\section*{Spin-flip waves in a polarised two-dimensional electron gas}

A static field splits the two spin levels of a conduction electron by the bare Zeeman energy $Z>0$. Exchange and correlation enlarge the splitting to the Kohn--Sham value $Z^*>Z$. The problems below find the energy $\hbar\omega(q)$ of the collective spin-flip mode between these levels.

\textbf{Premises.} The gas is strictly two-dimensional and uniform, at zero temperature, with parabolic bands of mass $m^*$. The field acts on spins alone, and spin--orbit coupling is absent. Both spin levels are occupied. Spin $\downarrow$ is the lower, majority level, so $\zeta=(n_\uparrow-n_\downarrow)/n<0$. The exchange-correlation potential is local in space and time (the adiabatic local approximation). Shorthands are
\begin{equation}
\Delta=Z^*-Z>0,\qquad E_q=\frac{\hbar^2q^2}{2m^*},\qquad N_0=\frac{m^*}{2\pi\hbar^2},
\end{equation}
where $N_0$ is the density of states per spin and area.

\subsection*{Problem 1. The transverse kernel}

Let $e_{xc}(n,m)$ be the exchange-correlation energy per area, with $m=|\mathbf m|$ and $\mathbf m$ the spin density in units of $\hbar/2$. Find the kernel that links a small spin-flip density $\delta\rho_{\uparrow\downarrow}$ to the potential $\delta V_{\uparrow\downarrow}$.

\emph{Predict first:} a small transverse $\delta\mathbf m$ turns the magnetisation. Does it change its length to first order?

\textbf{Solution.} It does not, so the exchange field turns with unchanged strength. The potential is the spin matrix
\begin{equation}
V_{xc}=\frac{\partial e_{xc}}{\partial n}+\frac{\partial e_{xc}}{\partial m}\,\frac{\mathbf m}{m}\cdot\boldsymbol\sigma .
\end{equation}
In the ground state $\mathbf m=-n|\zeta|\,\hat{\mathbf z}$. The extra splitting of $\uparrow$ over $\downarrow$ is therefore $\Delta=-2\,\partial e_{xc}/\partial m$. For a transverse change,
\begin{equation}
\delta V_{\uparrow\downarrow}=\frac{\partial e_{xc}}{\partial m}\,\frac{\delta m_x-i\,\delta m_y}{n|\zeta|},
\qquad
\delta\rho_{\uparrow\downarrow}=\tfrac12(\delta m_x-i\,\delta m_y).
\end{equation}
Their ratio is the kernel
\begin{equation}
f_T=-\frac{\Delta}{n|\zeta|}.
\end{equation}
The Hartree potential is proportional to the unit spin matrix and adds nothing to $f_T$.

\subsection*{Problem 2. The mode at zero wavevector}

Find the Kohn--Sham spin-flip response $\chi_0(q,\omega)$ and the mode energy at $q=0$.

\emph{Predict first:} will the mode sit at $Z^*$, at $Z$, or between them?

\textbf{Solution.} With time factor $e^{-i\omega t}$, the linearised equation of motion of the density matrix gives
\begin{equation}
\chi_0=\frac1A\sum_{\mathbf k}\frac{f_{\mathbf k\downarrow}-f_{\mathbf k+\mathbf q\uparrow}}
{\hbar\omega-\left(\varepsilon_{\mathbf k+\mathbf q\uparrow}-\varepsilon_{\mathbf k\downarrow}\right)},
\end{equation}
where $A$ is the area, $f$ the occupation and $\varepsilon$ the Kohn--Sham energy. A mode sustains itself without a drive when $\delta\rho=\chi_0\,\delta V$ and $\delta V=f_T\,\delta\rho$ hold together, so
\begin{equation}
1=f_T\,\chi_0(q,\omega).
\end{equation}
At $q=0$ every transition costs $Z^*$, and $\chi_0=n|\zeta|/(\hbar\omega-Z^*)$. The condition becomes $\hbar\omega-Z^*=-\Delta$, or
\begin{equation}
\hbar\omega(0)=Z .
\end{equation}
The kernel cancels the exchange-correlation enhancement, and the mode precesses at the bare Zeeman energy.

\subsection*{Problem 3. The dispersion to order $q^2$}

Expand the mode condition for $q\to0$ at fixed $\Delta$.

\emph{Predict first:} a free particle at rest gains $+E_q$ from a wavevector $q$. Will the mode rise too?

\textbf{Solution.} Put $D=\hbar\omega-Z^*$. Shifting $\mathbf k$ in the minority term gives
\begin{equation}
\chi_0=\frac1A\sum_{\mathbf k}\left[\frac{f_{\mathbf k\downarrow}}{D-E_q-\hbar^2\mathbf k\cdot\mathbf q/m^*}
-\frac{f_{\mathbf k\uparrow}}{D+E_q-\hbar^2\mathbf k\cdot\mathbf q/m^*}\right].
\end{equation}
Terms linear in $\mathbf k\cdot\mathbf q$ average to zero. With $\varepsilon_\sigma=n_\sigma/N_0$ the kinetic Fermi energy of spin $\sigma$, the quadratic ones follow from
\begin{equation}
\frac1A\sum_{\mathbf k}f_{\mathbf k\sigma}\left(\frac{\hbar^2\mathbf k\cdot\mathbf q}{m^*}\right)^2=n_\sigma E_q\,\varepsilon_\sigma .
\end{equation}
The common chemical potential requires $\varepsilon_\downarrow-\varepsilon_\uparrow=Z^*$, hence $n|\zeta|=N_0Z^*$. It follows that $n_\downarrow\varepsilon_\downarrow-n_\uparrow\varepsilon_\uparrow=nZ^*$, and to order $q^2$
\begin{equation}
\chi_0=\frac{n|\zeta|}{D}+\frac{nE_q}{D^2}+\frac{nE_qZ^*}{D^3}.
\end{equation}
Insert this in $1=f_T\chi_0$, multiply by $D$, and set $D=-\Delta$ in the small terms:
\begin{equation}
D=-\Delta+\frac{E_q}{|\zeta|}-\frac{E_q}{|\zeta|}\frac{Z^*}{\Delta}
=-\Delta-\frac{E_q}{|\zeta|}\frac{Z}{\Delta}.
\end{equation}
The dispersion is therefore
\begin{equation}
\boxed{\;\hbar\omega(q)=Z-\frac{1}{|\zeta|}\,\frac{Z}{Z^*-Z}\,\frac{\hbar^2q^2}{2m^*}+O(q^4)\;}
\end{equation}
The mode falls. The recoil term pushes it up by $E_q/|\zeta|$, but the spread of transition energies pushes it down by the larger amount $(Z^*/\Delta)E_q/|\zeta|$.

\subsection*{Problem 4. The mode at finite wavevector}

Solve $1=f_T\chi_0$ without expanding in $q$, for a mode below all the single-particle poles.

\emph{Predict first:} the sums produce two square roots. Which combination of them would remove both?

\textbf{Solution.} Write $W=\hbar\omega$ and $u=Z^*-W$. The denominators are negative when $u+E_q>2\sqrt{E_q\varepsilon_\downarrow}$ and $u-E_q>2\sqrt{E_q\varepsilon_\uparrow}$. The angular average of $1/(a-b\cos\theta)$ is then $-1/\sqrt{a^2-b^2}$, with $b^2=4E_q\varepsilon$ at kinetic energy $\varepsilon$. Integrating over $\varepsilon$ gives
\begin{equation}
\chi_0=-\frac{N_0}{2E_q}\left(2E_q-R_\downarrow+R_\uparrow\right),
\end{equation}
\begin{equation}
R_\downarrow=\sqrt{(u+E_q)^2-4E_q\varepsilon_\downarrow},\qquad
R_\uparrow=\sqrt{(u-E_q)^2-4E_q\varepsilon_\uparrow}.
\end{equation}
The mode condition fixes the difference of the roots, and their definitions fix the difference of the squares:
\begin{equation}
R_\downarrow-R_\uparrow=-\frac{2E_qZ}{\Delta},\qquad
R_\downarrow^2-R_\uparrow^2=-4E_qW .
\end{equation}
Division yields the sum $R_\downarrow+R_\uparrow=2W\Delta/Z$, so
\begin{equation}
R_\downarrow=\frac{W\Delta}{Z}-\frac{E_qZ}{\Delta}.
\end{equation}
Square this, and use $4\varepsilon_\downarrow=2Z^*(1+1/|\zeta|)$. A quadratic equation remains:
\begin{equation}
\frac{\Delta-Z}{Z^2}\,W^2+2W=C,\qquad
C=Z^*-\frac{2E_q}{|\zeta|}+\frac{\Delta-Z}{\Delta^2}\,E_q^2 .
\end{equation}
The root that starts at $W=Z$ is
\begin{equation}
\hbar\omega(q)=\frac{C}{1+\sqrt{1+(\Delta-Z)\,C/Z^2}} .
\end{equation}
Its slope in $E_q$ at $q=0$ is $-Z/(|\zeta|\Delta)$, in agreement with Problem 3.

\subsection*{Problem 5. Where the continuum lies}

Let $k_\sigma$ be the Fermi wavevector of spin $\sigma$. Find the range of single-particle spin-flip energies for $q<k_\downarrow-k_\uparrow$.

\emph{Predict first:} is the range centred on $Z$ or near $Z^*$?

\textbf{Solution.} A transition from an occupied $\downarrow$ state costs $Z^*+E_q+\hbar^2\mathbf k\cdot\mathbf q/m^*$ with $k\le k_\downarrow$. The extremes have $\mathbf k$ parallel or antiparallel to $\mathbf q$ at $k=k_\downarrow$. Their final states lie outside the minority Fermi circle because $q<k_\downarrow-k_\uparrow$. The edges are
\begin{equation}
E_\pm(q)=Z^*+E_q\pm2\sqrt{E_q\,\varepsilon_\downarrow}.
\end{equation}
The midpoint $Z^*+E_q$ tends to $Z^*$ as $q\to0$. The mode starts a distance $\Delta$ below it.

\subsection*{Problem 6. A model ZnMnSe well}

Treat a model well of the ZnMnSe kind, with the Mn spins held fixed and their mean field included in $Z$. The assumed parameters are $m^*=$ 0.15 $m_e$, relative permittivity $\epsilon_r=$ 9, density $n=$ 2 × 10¹¹ cm$^{-2}$, $Z=$ 1 meV and $Z^*/Z=$ 2.5. Find $r_s$, the polarisation and the mode energies at $q=$ 0.005 and 0.015 nm$^{-1}$.

\emph{Predict first:} at fixed $Z$ and $Z^*$, does a larger $r_s$ steepen or flatten the dispersion?

\textbf{Solution.} Define
\begin{equation}
a^*=\frac{4\pi\epsilon_0\epsilon_r\hbar^2}{m^*e^2},\qquad r_s=\frac{1}{a^*\sqrt{\pi n}} .
\end{equation}
Since $|\zeta|=N_0Z^*/n$, the coefficient in $\hbar\omega=Z-SE_q$ becomes
\begin{equation}
S=\frac{1}{|\zeta|}\frac{Z}{Z^*-Z}
=\frac{2\hbar^2}{m^*a^{*2}r_s^2}\,\frac{Z}{Z^*(Z^*-Z)} .
\end{equation}
At fixed $Z$, $Z^*$, $m^*$ and $\epsilon_r$ it falls as $1/r_s^2$, so a more dilute gas has a flatter dispersion. A larger $Z^*$ at fixed $Z$ flattens it further.

The model has $r_s=$ 3.97, $|\zeta|=$ 0.392 and $S=$ 1.70. Both spin levels are occupied, as the premises require. Energies in the table are in meV.

\begin{center}
\begin{tabular}{lcccc}
$q$ (nm$^{-1}$) & $E_q$ & $Z-SE_q$ & root of Problem 4 & lower edge $E_-$\\
0.005 & 0.00635 & 0.9892 & 0.9892 & 2.1705\\
0.015 & 0.0571 & 0.9027 & 0.9013 & 1.5495
\end{tabular}
\end{center}

Both wavevectors are smaller than $k_\downarrow-k_\uparrow=$ 0.0448 nm$^{-1}$, so the edge formula applies. At the larger one the mode has dropped by 0.0987 meV from $Z$ and lies 0.648 meV below the continuum. The order-$q^2$ formula differs from the full root there by 0.0014 meV. In this model the spin-flip wave disperses downward and stays outside the single-particle continuum at both wavevectors.

The solution of the mode condition in Problem 4 is plotted here against $q$, together with the order-$q^2$ formula of Problem 3 and the lower continuum edge $E_-$ of Problem 5, for fixed $m^*=$ 0.15 $m_e$, $n=$ 2 × 10¹¹ cm$^{-2}$, $Z=$ 1 meV and $Z^*/Z=$ 2.5. The full root bends below the order-$q^2$ curve as $q$ grows. The continuum edge falls faster than the mode, so the gap between them narrows, but the full root stays below the edge over the whole range shown.

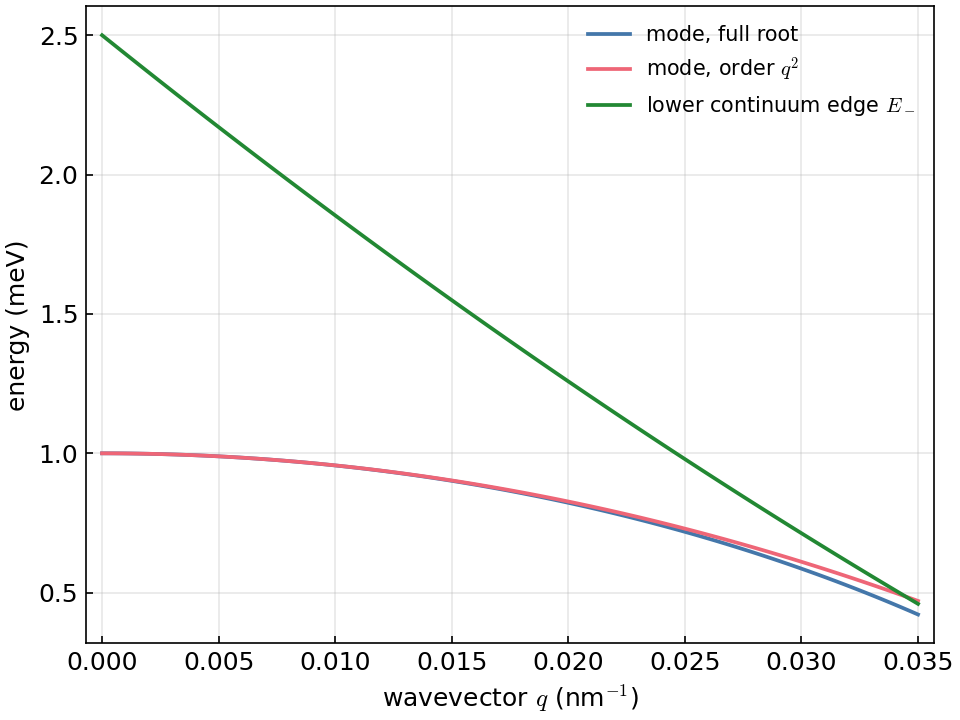

